\section*{Corners and line ends under a symmetric blur}

\noindent\textbf{Conventions.} A pattern is a function $m(\mathbf r)$ equal to 1 where it is clear and 0 where it is dark. The blurred pattern is
\begin{equation}
F(\mathbf r)=\int m(\mathbf r')\,K(\mathbf r-\mathbf r')\,d^2r',\qquad \int K\,d^2r=1, \label{eq:conv}
\end{equation}
with $K$ absolutely integrable. In coherent imaging, with a plane wave on the axis, $m$ is the amplitude transmission, $K$ the amplitude kernel and $I=|F|^2$. In incoherent imaging $m$ is the intensity transmission, $K$ the intensity kernel and $I=F$. A large clear area has $I=1$ in both cases. A clear convex corner is a clear quadrant in a dark field. A clear concave corner is a dark quadrant in a clear field. The function $\mathrm{erfinv}$ is the inverse of $\mathrm{erf}$.

\subsection*{Comment 1. On ``a quarter of the kernel falls in the corner''}

\textbf{Problem.} Let $K$ depend on $r=|\mathbf r|$ alone. Find $F$ at the vertex of a clear wedge with opening angle $\beta$.

\textbf{Solution.} Put the vertex at the origin. There $K(-\mathbf r')=K(r')$, and in polar coordinates the integral splits into an angle and a radius:
\begin{equation}
F(0)=\int_0^{\beta}d\theta\int_0^\infty K(r)\,r\,dr=\frac{\beta}{2\pi}. \label{eq:wedge}
\end{equation}
The last step uses the normalisation $2\pi\int_0^\infty K\,r\,dr=1$. The shape of $K$ has dropped out, and $K$ may change sign. The three cases of interest are
\begin{equation}
F_{\rm convex}=\tfrac14,\qquad F_{\rm edge}=\tfrac12,\qquad F_{\rm concave}=\tfrac34. \label{eq:F}
\end{equation}

\subsection*{Comment 2. On ``by symmetry''}

\textbf{Problem.} Which symmetry does the value $\frac14$ need? Test whether $K(-\mathbf r)=K(\mathbf r)$ is enough.

\textbf{Solution.} A rotation by $90^\circ$ carries each quadrant into the next. If it leaves $K$ unchanged, the four quadrant integrals are equal and add up to 1, so each is $\frac14$. Fourfold symmetry about the vertex is therefore sufficient for a right-angled corner.

Inversion symmetry equates opposite quadrants and leaves neighbours free. Take a Gaussian with equal variances along $x$ and $y$ and correlation coefficient $\rho$, with $0<\rho<1$. Its contours are ellipses along the diagonals. In units of the standard deviation, write
\begin{equation}
x=z_1,\qquad y=\rho z_1+\sqrt{1-\rho^2}\,z_2,
\end{equation}
where the density in $(z_1,z_2)$ is a round Gaussian. With polar angle $\theta$ in that plane, $x>0$ means $|\theta|<\pi/2$, and $y>0$ means $\sin(\theta+\arcsin\rho)>0$. The quadrant thus becomes a wedge of opening $\pi/2+\arcsin\rho$, and \eqref{eq:wedge} gives
\begin{equation}
F_{\rm convex}=\frac14+\frac{\arcsin\rho}{2\pi}. \label{eq:rho}
\end{equation}
For an assumed $\rho=0.2$ this is 0.282. A corner that opens along the short axis of the ellipse has the opposite sign of $\rho$ and receives 0.218. Inversion symmetry is not enough.

\subsection*{Comment 3. On ``1/16 and 9/16, or 1/4 and 3/4''}

\textbf{Problem.} Find the corner intensities. Then decide whether the lower coherent value at a convex corner implies a rounder printed corner, given the same Gaussian kernel in both cases.

\textbf{Solution.} Squaring \eqref{eq:F} for coherent light, and leaving it as it stands for incoherent light, gives

\begin{center}
\begin{tabular}{lccc}
\hline
 & convex & long edge & concave\\
\hline
coherent & $1/16$ & $1/4$ & $9/16$\\
incoherent & $1/4$ & $1/2$ & $3/4$\\
\hline
\end{tabular}
\end{center}

The two corners are complementary patterns, so their fields $F$ add up to 1. The incoherent intensities do so too. The coherent ones add up to $\frac58$, and the missing $\frac38$ is the cross term $2\cdot\frac14\cdot\frac34$.

Now let a feature print where $I$ exceeds a threshold, and choose the threshold so that a long straight edge prints in place. The table gives $\frac14$ for coherent and $\frac12$ for incoherent light. Both conditions read $F=\frac12$ when $F\ge0$, which a Gaussian kernel ensures. The printed contours are identical, although the intensities at the vertex differ by a factor of 4.

The contour follows from the kernel
\begin{equation}
K=\frac{1}{2\pi s^2}\,e^{-r^2/(2s^2)}, \label{eq:gauss}
\end{equation}
where $s$ is the standard deviation along one axis. For the clear quadrant $x>0$, $y>0$,
\begin{equation}
F(x,y)=\frac14\left[1+\mathrm{erf}\frac{x}{\sqrt2\,s}\right]\left[1+\mathrm{erf}\frac{y}{\sqrt2\,s}\right].
\end{equation}
On the diagonal $x=y=a$ the condition $F=\frac12$ becomes $\mathrm{erf}(a/\sqrt2 s)=\sqrt2-1$. The distance from the drawn vertex to the contour is $d=\sqrt2\,a$, hence
\begin{equation}
d=2s\,\mathrm{erfinv}(\sqrt2-1)=0.771\,s. \label{eq:d}
\end{equation}

\subsection*{Comment 4. On ``the line end is short because it loses light on three sides''}

\textbf{Problem.} A clear line fills $x<0$, $|y|<w/2$. The kernel is radially symmetric and positive everywhere, and the response is linear, $I=F$. The threshold is set so that the line prints at its drawn width $w$ far from the end. Show from reflections alone that the midpoint of the drawn end does not print.

\textbf{Solution.} Let $M(w)$ be the value of $F$ on the centre line of an infinitely long line of width $w$:
\begin{equation}
M(w)=\int_{-\infty}^{\infty}dx\int_{-w/2}^{w/2}dy\;K.
\end{equation}

\emph{Side edge, far from the end.} Seen from a point on the edge, the clear strip extends a distance $w$ to one side. Adding its mirror image gives a line of width $2w$ centred on the point. The side edge therefore has half of $M(2w)$, and this is the threshold:
\begin{equation}
I_t=\tfrac12M(2w). \label{eq:It}
\end{equation}

\emph{Midpoint of the drawn end.} Adding the mirror image in $x$ completes the line of width $w$. The value is $\frac12M(w)$.

\emph{Corner of the drawn end.} Both reflections are needed, so the value is $\frac14M(2w)$, half the threshold for every $w$.

Since $K>0$, a wider strip collects more, and $M(2w)>M(w)$. Thus
\begin{equation}
I_{\rm end}=\tfrac12M(w)<\tfrac12M(2w)=I_t .
\end{equation}
The midpoint lies below threshold. The deficit comes from comparing two half-lines: the side edge sees half of a line of width $2w$, the end sees half of a line of width $w$.

\subsection*{Comment 5. On ``solving for the end position gives''}

\textbf{Problem.} For the Gaussian kernel \eqref{eq:gauss}, find the pullback $L$, the distance on the axis from the drawn end to the printed end. Show that the solution exists and is unique.

\textbf{Solution.} The Gaussian factorises, and the line of Comment 4 has
\begin{equation}
I(x,y)=\frac14\,\mathrm{erfc}\frac{x}{\sqrt2 s}\left[\mathrm{erf}\frac{w/2-y}{\sqrt2 s}+\mathrm{erf}\frac{w/2+y}{\sqrt2 s}\right]. \label{eq:line}
\end{equation}
Define $u=w/(2\sqrt2\,s)$. Far inside the line $\mathrm{erfc}\to2$, so the centre has $M(w)=\mathrm{erf}\,u$. Equation \eqref{eq:It} then gives $I_t=\frac12\mathrm{erf}(2u)$. On the axis, at $x=-L$, the threshold condition is
\begin{equation}
\frac12\left[1+\mathrm{erf}\frac{L}{\sqrt2 s}\right]\mathrm{erf}\,u=\frac12\,\mathrm{erf}(2u).
\end{equation}
Solving for $L$,
\begin{equation}
L=\sqrt2\,s\;\mathrm{erfinv}\!\left[\frac{\mathrm{erf}\!\left(w/\sqrt2 s\right)}{\mathrm{erf}\!\left(w/2\sqrt2 s\right)}-1\right]. \label{eq:L}
\end{equation}

The bracket must lie between 0 and 1. It is positive because $\mathrm{erf}$ increases. It is below 1 because $\mathrm{erf}$ is strictly concave for positive argument and vanishes at zero, so $\mathrm{erf}(2u)<2\,\mathrm{erf}\,u$. The left side of the threshold condition increases strictly with $L$, so there is one solution, and it is positive.

\emph{Opposite tone.} A dark line in a clear field has intensity $1-I$, and its on-size threshold is $1-I_t$. The contour is the same, and so is $L$.

\emph{Coherent light.} If the Gaussian is the amplitude kernel, the intensity and the on-size threshold are both squared. Since $F\ge0$, \eqref{eq:L} holds again.

\subsection*{Comment 6. On ``narrow lines suffer more''}

\textbf{Problem.} Prove that at fixed $s$ the pullback falls steadily as $w$ grows, and find its limits.

\textbf{Solution.} By \eqref{eq:L} it is enough to follow the ratio $Q(u)=\mathrm{erf}(2u)/\mathrm{erf}\,u$. Its logarithmic slope is
\begin{equation}
u\,\frac{d\ln Q}{du}=h(2u)-h(u),\qquad h(u)=\frac{u\,\mathrm{erf}'(u)}{\mathrm{erf}\,u}. \label{eq:slope}
\end{equation}
Substituting $\mathrm{erf}\,u=(2u/\sqrt\pi)\int_0^1e^{-u^2t^2}dt$ and $\mathrm{erf}'(u)=(2/\sqrt\pi)\,e^{-u^2}$ gives
\begin{equation}
h(u)=\left[\int_0^1e^{u^2(1-t^2)}\,dt\right]^{-1}. \label{eq:h}
\end{equation}
The integrand grows with $u$ for every $t<1$, so $h$ decreases and the slope in \eqref{eq:slope} is negative. Hence $Q$, and with it $L$, decreases with $w$.

For $u\to0$, $Q\to2$ and $L\to\infty$. For $u\to\infty$, $Q\to1$ and $L\to0$. Every positive pullback therefore belongs to exactly one width, which allows a tolerance to be turned into a smallest permitted width.

\subsection*{Comment 7. On ``the mask writer blur is divided by four''}

\textbf{Problem.} A mask writer exposes a $4\times$ reticle with a blur of 20 nm, stated at mask scale as the standard deviation $s$ of a Gaussian dose kernel. Doses add linearly, and the written feature is the region above a sharp dose threshold. Clear now means exposed by the writer.

(a) Find the line-end pullback for drawn mask widths of 40, 60, 80 and 100 nm, each at its on-size threshold.

(b) For the narrowest line, find what changes if the threshold is $\frac12$ instead.

(c) Find the smallest mask width whose pullback is at most 1 nm after geometric reduction to wafer scale.

(d) Find the corner cut $d$ of a large exposed area at threshold $\frac12$, and the line-end correction for the widths in (a).

\textbf{Solution.} (a) Linear dose addition is the case $I=F$, so \eqref{eq:L} applies at mask scale. The reduction divides every length by 4. Because $L/s$ depends on $w/s$ alone, entering the reduced blur of 5 nm and the reduced width gives the same wafer-scale pullback. The division must be made once, either before or after the calculation.

\begin{center}
\begin{tabular}{cccc}
\hline
$w$, mask (nm) & bracket in \eqref{eq:L} & $L$, mask (nm) & $L$, wafer scale (nm)\\
\hline
40 & 0.398 & 10.4 & 2.61\\
60 & 0.151 & 3.81 & 0.953\\
80 & 0.0476 & 1.19 & 0.298\\
100 & 0.0126 & 0.315 & 0.0788\\
\hline
\end{tabular}
\end{center}

(b) With the threshold at $\frac12$, the numerator $\mathrm{erf}(2u)$ in \eqref{eq:L} is replaced by 1. For the 40 nm line the pullback becomes 12.4 nm. By \eqref{eq:line} the written width, where $I=\frac12$ far from the end, is then 37.3 nm. All of the extra shortening comes from raising the threshold above its on-size value, 0.477 for this line, and the same change makes the line too narrow. At the on-size threshold the width is as drawn, and the pullback is that of (a).

(c) The tolerance at mask scale is $L=4$ nm. The limiting width solves
\begin{equation}
\frac{\mathrm{erf}(2u)}{\mathrm{erf}\,u}=1+\mathrm{erf}\frac{L}{\sqrt2 s},\qquad w=2\sqrt2\,s\,u,
\end{equation}
which gives $w=59.1$ nm on the mask, or 14.8 nm at wafer scale. By Comment 6 all wider lines meet the tolerance and all narrower ones fail it.

How narrow may a line be drawn before its end pulls back too far? The plot shows the mask-scale pullback $L$ against the drawn width $w$ for a blur of $s=$ 20 nm, with the threshold set on size at each width. The curve falls steadily and crosses the tolerance of 4 nm at $w=$ 59.1 nm; below this width the pullback climbs steeply.

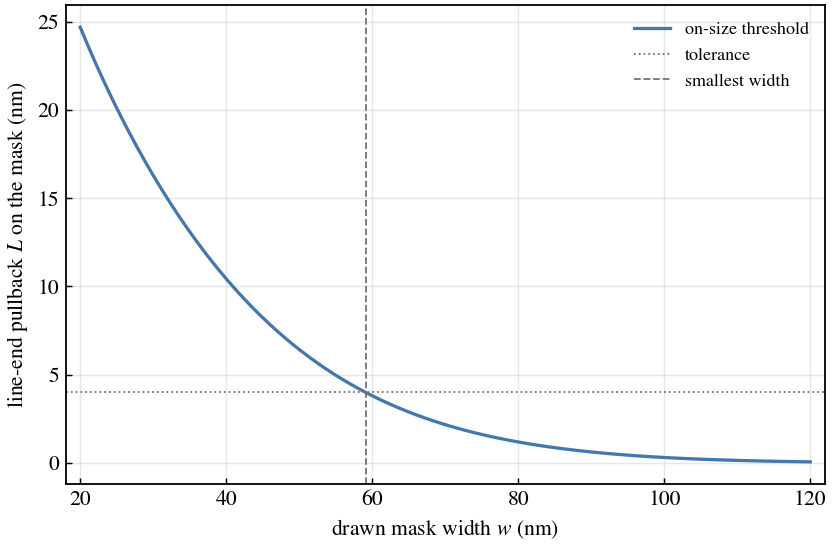

(d) Equation \eqref{eq:d} gives $d=15.4$ nm on the mask, or 3.85 nm at wafer scale.

For the line end, extend the drawn line by the $L$ of its row in the table. The pattern is semi-infinite, so moving its end shifts the whole dose distribution along the axis without changing its shape. The threshold far from the end stays the same, and the midpoint of the written end lands on the intended position. The extension leaves the rounding of the end as it was, because the contour has moved as a rigid curve.